The authors conclude that the low-energy law gives the decay rate of an electron in a two-dimensional gas to within 10% up to an energy $\varepsilon\approx0.8\,E_F$ above the Fermi energy $E_F$. The figure supports a narrower statement. The law at zero temperature is

$$\frac{\hbar}{\tau}=\frac{g^2\varepsilon^2}{\pi E_F}\left[\ln\frac{4E_F}{\varepsilon}+\frac12\right],$$

where $1/\tau$ is the rate and $g$ is the contact interaction strength times the density of states per spin. The "full" rate keeps the exact kinematics of a parabolic band, but it too is a golden-rule (Born) result, proportional to $g^2$. The coupling therefore cancels in the plotted ratio, and the curves would be the same for a weak or a strong interaction.

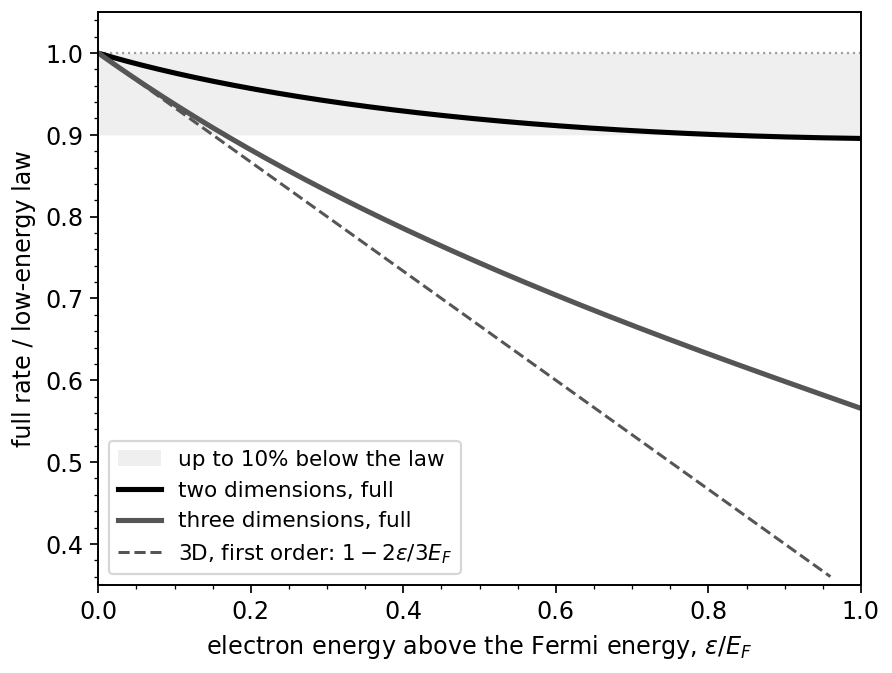

What the shaded band does establish is the range in which the low-energy kinematics is good enough. In two dimensions this is indeed up to about $0.8\,E_F$, where the black curve leaves the band. In three dimensions the range is much shorter. The dashed line gives a quick estimate of its end: $2\varepsilon/3E_F=0.1$ at $\varepsilon=0.15\,E_F$. The solid grey curve bends upward from that line, so the true exit lies somewhat further right and can be read from the figure.

The error that the ratio can't contain comes from repeated scattering of the same pair. In two dimensions, each repetition by a head-on pair brings a factor of order $g\ln(E_F/\varepsilon)$. Follow the black curve to the left: the ratio approaches 1 while this factor grows. The end of the plot where the two rates agree best is thus the end where both can fail together.

The claimed range therefore needs a lower limit, which depends on $g$. Requiring $g\ln(E_F/\varepsilon)<0.1$ gives, as an order-of-magnitude guide,

$$\varepsilon>E_F\,e^{-0.1/g}.$$

For $g=0.05$ this is $\varepsilon>0.14\,E_F$, and the simple law is then usable from roughly there to the black curve's exit. For $g=0.02$ the lower limit drops to about $0.007\,E_F$. In three dimensions, for a repulsive interaction, the correction stays of relative order $g$ at low energy, so no such lower limit arises, but $g$ itself must still be small.

To support the conclusion as written, the authors should state $g$ and add a curve for that value in which repeated scattering is included in the numerator, with the present law kept as the denominator. The energies at which that curve lies within 10% of 1 would give the range they claim. Without it, the conclusion should be limited to the kinematic error within the Born approximation.